\section*{Chirp and compressibility of a gain-switched pulse}

\subsection*{Premises and conventions}

I want the frequency sweep, the spectral width and the shortest compressed duration of a pulse from a gain-switched single-mode laser. I write the optical field as the real part of
\begin{equation}
A(t)\,e^{+i\omega_0 t},\qquad A(t)=\sqrt{P(t)}\,e^{i\phi(t)},\qquad \omega_0=2\pi\nu_0 ,
\label{field}
\end{equation}
where $P$ is the output power. With this sign of the carrier, the instantaneous frequency exceeds $\nu_0$ by
\begin{equation}
\delta\nu(t)=\frac{1}{2\pi}\frac{d\phi}{dt}.
\label{inst}
\end{equation}
All durations and bandwidths called $\tau$ and $\Delta\nu$ are full widths at half maximum of power and of power spectrum.

For the laser I assume the following.

\begin{enumerate}
\item One longitudinal mode oscillates, and the grating holds its real propagation constant fixed. The carrier density is uniform and changes little in one round trip.
\item The material gain $g$ per unit length depends on the carrier density alone, so gain compression is left out. Spontaneous emission into the mode is left out during the pulse.
\item Index and gain changes are proportional, with a constant linewidth enhancement factor $\alpha>0$:
\begin{equation}
\delta n=-\frac{\alpha c}{2\omega_0}\,\delta g .
\label{alpha}
\end{equation}
\item The output power is proportional to the photon number in the mode, and the emitted pulse is Gaussian.
\end{enumerate}

For the fibre I assume linear propagation, a loss independent of frequency, and a propagation constant expanded to second order about $\omega_0$.

\subsection*{From carrier density to chirp}

Let $g_{\rm th}$ be the gain at which modal gain and cavity loss balance, and let $\nu_0$ be the mode frequency at that gain. I set $\delta g=g-g_{\rm th}$. With confinement factor $\Gamma$, group index $n_g$ and group velocity $c/n_g$, the net growth rate of the photon number is
\begin{equation}
r(t)=\frac{c}{n_g}\,\Gamma\,\delta g(t).
\label{rate}
\end{equation}
Since spontaneous emission is left out, the power obeys
\begin{equation}
\frac{dP}{dt}=r(t)\,P
\quad\Longrightarrow\quad
r(t)=\frac{d\ln P}{dt}.
\label{power}
\end{equation}

The mode frequency follows from the fixed propagation constant. A small index change $\delta n$ alters the effective index by $\Gamma\,\delta n$ at fixed frequency, while a frequency shift $\delta\omega$ alters the propagation constant by $n_g\,\delta\omega/c$. The two contributions must cancel:
\begin{equation}
\frac{n_g}{c}\,\delta\omega+\frac{\omega_0}{c}\,\Gamma\,\delta n=0
\quad\Longrightarrow\quad
\delta\omega=-\frac{\omega_0\Gamma}{n_g}\,\delta n .
\label{pinned}
\end{equation}
Inserting \eqref{alpha} and then \eqref{rate} gives
\begin{equation}
\delta\omega=\frac{\alpha}{2}\,\frac{c}{n_g}\,\Gamma\,\delta g=\frac{\alpha}{2}\,r(t).
\label{shift}
\end{equation}
The optical phase advances at this shifted frequency, so $d\phi/dt=\delta\omega$. I eliminate $r$ with \eqref{power} and obtain the transient chirp
\begin{equation}
\boxed{\;\delta\nu(t)=\frac{\alpha}{4\pi}\,\frac{d\ln P}{dt}\;}
\label{chirp}
\end{equation}
The frequency lies above $\nu_0$ while the power rises and below $\nu_0$ while it falls. This holds for any pulse shape under premises 1 to 3 and the proportionality in premise 4.

Integration of \eqref{chirp} gives $\phi=(\alpha/2)\ln P$ up to a constant. Apart from that constant phase, the envelope is therefore fixed by the power:
\begin{equation}
A(t)=\sqrt{P(t)}\;\exp\!\left[\frac{i\alpha}{2}\ln\frac{P(t)}{P_0}\right],
\label{envelope}
\end{equation}
with $P_0$ the peak power.

\subsection*{The Gaussian pulse}

I put the peak at $t=0$ and write
\begin{equation}
P(t)=P_0\,e^{-t^2/T^2},\qquad T=\frac{\tau}{2\sqrt{\ln 2}} .
\label{gauss}
\end{equation}
The relation between $T$ and $\tau$ follows from $P(\tau/2)=P_0/2$. Equation \eqref{power} then requires $r=-2t/T^2$: the net gain falls linearly through zero at the peak. The chirp is linear too,
\begin{equation}
\delta\nu(t)=-\frac{\alpha\,t}{2\pi T^2}=-\frac{2\ln 2}{\pi}\,\frac{\alpha\,t}{\tau^2}.
\label{linear}
\end{equation}
Its slope is negative, so the pulse is down-chirped, with the high frequencies at the front. Between the two half-power points the frequency falls by
\begin{equation}
\Delta\nu_{\rm ch}=\frac{2\ln 2}{\pi}\,\frac{\alpha}{\tau}.
\label{excursion}
\end{equation}
From \eqref{envelope} the envelope is
\begin{equation}
A(t)=\sqrt{P_0}\,\exp\!\left[-\frac{(1+i\alpha)\,t^2}{2T^2}\right],
\label{chirpedgauss}
\end{equation}
so the chirp parameter, defined as the ratio of the imaginary to the real part of the coefficient of $t^2$, equals $\alpha$ in the carrier convention of \eqref{field}.

\subsection*{Spectrum and time-bandwidth product}

I define the transform in the angular offset $\Omega=\omega-\omega_0$ by
\begin{equation}
\tilde A(\Omega)=\int_{-\infty}^{\infty}A(t)\,e^{-i\Omega t}\,dt .
\label{fourier}
\end{equation}
For ${\rm Re}\,p>0$, completing the square and shifting the contour of the Gaussian integral gives
\begin{equation}
\int_{-\infty}^{\infty}e^{-pt^2/2-i\Omega t}\,dt=\sqrt{\frac{2\pi}{p}}\;e^{-\Omega^2/(2p)} .
\label{integral}
\end{equation}
With $p=(1+i\alpha)/T^2$ this becomes
\begin{equation}
\tilde A(\Omega)=T\sqrt{\frac{2\pi P_0}{1+i\alpha}}\;
\exp\!\left[-\frac{\Omega^2T^2}{2(1+\alpha^2)}\,(1-i\alpha)\right].
\label{spectrum}
\end{equation}
The power spectrum is proportional to $\exp[-\Omega^2T^2/(1+\alpha^2)]$. It falls to half its maximum at $|\Omega|=\sqrt{(1+\alpha^2)\ln 2}\,/T$. The full width in frequency is twice this value divided by $2\pi$, and substituting $T$ from \eqref{gauss} yields
\begin{equation}
\boxed{\;\tau\,\Delta\nu=\frac{2\ln 2}{\pi}\sqrt{1+\alpha^2}\;},\qquad \frac{2\ln 2}{\pi}=0.441.
\label{tbp}
\end{equation}
Comparison with \eqref{excursion} shows how the width is composed:
\begin{equation}
\Delta\nu^2=\left(\frac{2\ln 2}{\pi\tau}\right)^2+\Delta\nu_{\rm ch}^2 .
\label{quadrature}
\end{equation}
The first term belongs to an unchirped Gaussian of the same duration, and the second is the frequency excursion between the half-power points.

\subsection*{Which sign of dispersion compresses}

The spectral phase in \eqref{spectrum} is, up to a constant,
\begin{equation}
\psi(\Omega)=\frac{\alpha T^2\Omega^2}{2(1+\alpha^2)} .
\label{phase}
\end{equation}
In the transform convention \eqref{fourier}, a delay by $t_0$ multiplies $\tilde A$ by $e^{-i\Omega t_0}$. The group delay of a spectral component is therefore
\begin{equation}
t_g(\Omega)=-\frac{d\psi}{d\Omega}=-\frac{\alpha T^2}{1+\alpha^2}\,\Omega .
\label{delay}
\end{equation}
Components with $\Omega>0$ come early, and a compressor has to hold them back.

A wave in the fibre varies as $e^{i(\omega t-\beta z)}$. I measure time in the frame that moves with the group velocity at $\omega_0$, and I drop the constant phase. I also divide out the frequency-independent loss, since it leaves the pulse shape unchanged. What remains of the expansion of $\beta$ is its quadratic term:
\begin{equation}
\tilde A(z,\Omega)=\tilde A(0,\Omega)\,e^{-i\beta_2 z\Omega^2/2},
\qquad \beta_2=\frac{d^2\beta}{d\omega^2}.
\label{fibre}
\end{equation}
The fibre adds the group delay $\beta_2 z\,\Omega$. It counteracts \eqref{delay} when $\beta_2>0$, which is normal dispersion.

\subsection*{Duration along the fibre}

Combining \eqref{spectrum} and \eqref{fibre}, I find a Gaussian in $\Omega$ with a complex coefficient:
\begin{equation}
\tilde A(z,\Omega)\propto e^{-q\Omega^2/2},\qquad
q(z)=\frac{T^2}{1+\alpha^2}+i\left(\beta_2z-\frac{\alpha T^2}{1+\alpha^2}\right).
\label{q}
\end{equation}
The real part of $q$ is positive, so the inverse transform exists and has the form $A(z,t)\propto e^{-t^2/(2q)}$. The power varies as $\exp[-t^2\,{\rm Re}(1/q)]$. Calling the new width parameter $T(z)$, I have $T(z)^2=1/{\rm Re}(1/q)=|q|^2/{\rm Re}\,q$, that is,
\begin{equation}
T(z)^2=\frac{T^2}{1+\alpha^2}+\frac{1+\alpha^2}{T^2}\left(\beta_2z-\frac{\alpha T^2}{1+\alpha^2}\right)^2 .
\label{width}
\end{equation}
Expanding the square puts this into the equivalent form
\begin{equation}
\frac{T(z)^2}{T^2}=\left(1-\frac{\alpha\beta_2z}{T^2}\right)^2+\left(\frac{\beta_2z}{T^2}\right)^2 .
\label{width2}
\end{equation}
For $\beta_2<0$ both terms on the right grow with $z$, and the pulse broadens from the start. For $\beta_2>0$ the square in \eqref{width} vanishes at $z=L$, where
\begin{equation}
\beta_2L=\frac{\alpha T^2}{1+\alpha^2}=\frac{\alpha\,\tau^2}{4\ln 2\,(1+\alpha^2)} .
\label{length}
\end{equation}
At this length $T(L)=T/\sqrt{1+\alpha^2}$. The ratio of $\tau$ to $T$ is the same for every Gaussian, hence
\begin{equation}
\boxed{\;\tau_{\rm c}=\frac{\tau}{\sqrt{1+\alpha^2}}\;}
\label{compressed}
\end{equation}
The fibre changes the spectral phase but not the shape of the power spectrum, so $\Delta\nu$ stays as in \eqref{tbp}. The compressed pulse has $\tau_{\rm c}\,\Delta\nu=2\ln 2/\pi$, the value for an unchirped Gaussian.

The pulse energy is $\sqrt{\pi}$ times the product of peak power and width parameter. If the fibre transmits a fraction $\eta$ of the energy, the compressed peak power is therefore $\eta\sqrt{1+\alpha^2}\,P_0$.

\subsection*{Can another phase filter do better?}

I write a general spectrum as $\tilde A=|\tilde A|e^{i\psi}$, with $\psi$ now arbitrary and differentiable. Multiplication of $A$ by $t$ corresponds to $i\,d/d\Omega$ acting on $\tilde A$, so Parseval's theorem gives
\begin{equation}
\int t^2|A|^2dt=\frac{1}{2\pi}\int\left[\left(\frac{d|\tilde A|}{d\Omega}\right)^2+|\tilde A|^2\left(\frac{d\psi}{d\Omega}\right)^2\right]d\Omega .
\label{rms}
\end{equation}
The first term depends on the power spectrum alone. The second is non-negative and vanishes for constant $\psi$. Moving the time origin adds a constant to $d\psi/d\Omega$ and leaves the first term untouched, so the bound holds about any origin. At $z=L$ the phase is constant. No other phase filter acting on the same power spectrum can give a smaller root-mean-square duration.

\subsection*{Length tolerance and dispersion units}

If the fibre has length $(1+\epsilon)L$, the bracket in \eqref{width} equals $\epsilon\alpha T^2/(1+\alpha^2)$, and the duration becomes
\begin{equation}
\tau_\epsilon=\tau_{\rm c}\sqrt{1+\alpha^2\epsilon^2}.
\label{tolerance}
\end{equation}
A relative error of $1/\alpha$ lengthens the compressed pulse by $\sqrt2$.

The fibre parameter $D$ is the derivative of the group delay per unit length with respect to wavelength. Since $\omega=2\pi c/\lambda$,
\begin{equation}
D=\beta_2\frac{d\omega}{d\lambda}=-\frac{2\pi c}{\lambda_0^2}\,\beta_2 ,
\label{D}
\end{equation}
so normal dispersion means $D<0$. Equation \eqref{length} becomes
\begin{equation}
L=\frac{\pi c\,\alpha\,\tau^2}{2\ln 2\,(1+\alpha^2)\,\lambda_0^2\,|D|}.
\label{LD}
\end{equation}

\subsection*{Numerical illustration}

I take a model InGaAsP distributed-feedback laser at $\lambda_0=1550$\,nm that emits Gaussian pulses of $\tau=25$\,ps, with an assumed $\alpha=5$. The model dispersion-compensating fibre has an assumed $D=-100$\,ps/(nm\,km).

Equation \eqref{gauss} gives $T=15.0$\,ps. By \eqref{excursion}, the frequency falls by $88.3$\,GHz between the half-power points. The spectral width from \eqref{tbp} is $\Delta\nu=90.0$\,GHz, so the time-bandwidth product at the laser is $2.25$. To first order in $\Delta\nu/\nu_0$, the width in wavelength is $\lambda_0^2\Delta\nu/c=0.721$\,nm.

From \eqref{D}, $\beta_2=128$\,ps$^2$/km, and \eqref{LD} gives the fibre length $L=340$\,m. The compressed duration is
\begin{equation}
\tau_{\rm c}=\frac{25\,{\rm ps}}{\sqrt{1+5^2}}=4.90\,{\rm ps}.
\end{equation}
With a relative length error $\epsilon=0.1$, equation \eqref{tolerance} gives $5.48$\,ps instead.

In the fibre with normal dispersion the pulse shortens to $\tau_{\rm c}$ at $z=L$ and then broadens again, whereas with the opposite sign of $D$ it broadens from the start. The curves show the duration from \eqref{width2} against the fibre length $z$, with $\lambda_0=1550$\,nm, $\tau=25$\,ps, $\alpha=5$ and $|D|=100$\,ps/(nm\,km) held fixed.

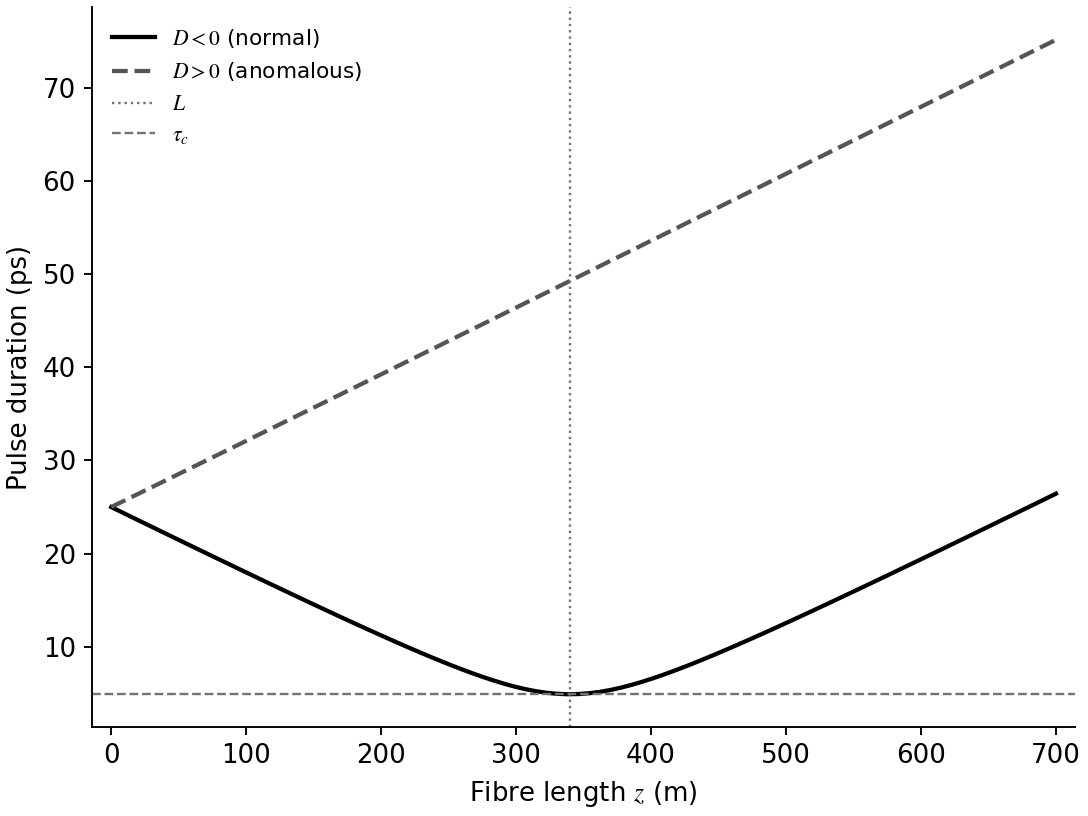

